A stepped crystal face has a roughening temperature of its own. Below $T_R$, its steps stay locked to the atomic rows; above it, they wander without bound. Two energies compete with temperature here: $\varepsilon$, the price of a kink in a step, and a repulsion $A/\ell^2$ per unit length between neighbouring steps a distance $\ell$ apart. I've solved a model of this for five faces and three sets of roughly copper-like inputs.

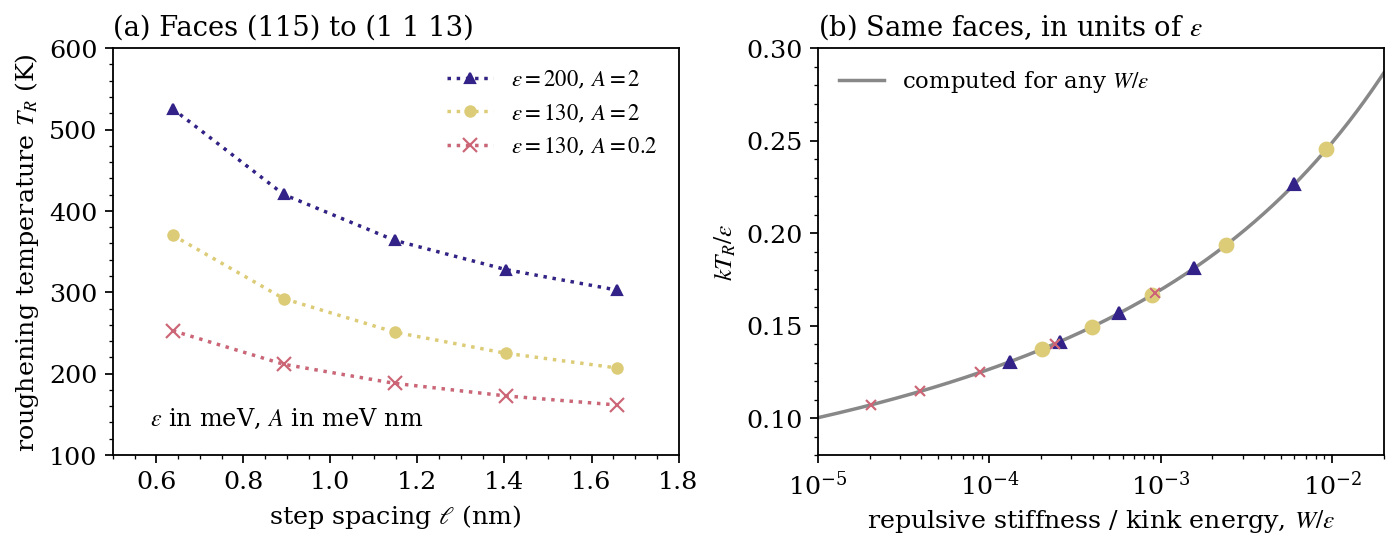

Start in the left panel, at the leftmost cross. Move horizontally to the right until you meet a yellow circle. These two surfaces have the same kink energy, but the cross has a repulsion ten times weaker. Yet they roughen at almost the same temperature. Now divide the circle's spacing by the cross's: you get about 1.8, and $1.8^4$ is about 10.

That fourth power is the law at work. What holds a step in place is the curvature of the repulsion, and differentiating $1/\ell^2$ twice gives $1/\ell^4$. Per atomic row, with row spacing $a$, the stiffness is

$$W=\frac{6A}{a\,(\ell/a)^4}.$$

On the right, our pair is the cross and circle that overlap just below $10^{-3}$. The dark blue triangles, with their different kink energy, join the same curve. They must: the model contains only $W$, $\varepsilon$ and $kT$, so $kT_R/\varepsilon$ can depend only on $W/\varepsilon$.

Now follow the grey curve from $10^{-4}$ to $10^{-3}$. The stiffness grows tenfold; $T_R$, at fixed $\varepsilon$, rises by only about a third. Kinks explain this weak response. Their number falls exponentially on cooling, so a little cooling quiets the steps enough for even a feeble repulsion to keep them in order.

Your turn. Take a surface that isn't plotted: $\varepsilon=300$ meV, $A=1$ meV nm, $a=0.255$ nm, and steps 2.5 rows apart. Then

$$W=\frac{6\times1}{0.255\times2.5^4}=0.60\ \text{meV},\qquad \frac{W}{\varepsilon}=2.0\times10^{-3}.$$

Find that point on the horizontal axis, go up to the curve, and read across. Multiply your reading by $\varepsilon/k=3480$ K. You should land near 650 K.

How far should you trust that number? The curve assumes a parabolic repulsion between nearest neighbours only. For the yellow surface with the closest steps, estimates with the full repulsion and more distant neighbours raise $T_R$ by about 15%. Your inputs matter too. For that same surface, a 10% error in $\varepsilon$ shifts $T_R$ by about 8%, and a 10% error in $A$ by only 2%. But $A$ may be uncertain severalfold, and a tenfold drop takes this surface from 370 K down to the cross at 253 K. So work out $T_R$ across the plausible range of each input, and put your effort into the one that moves it more.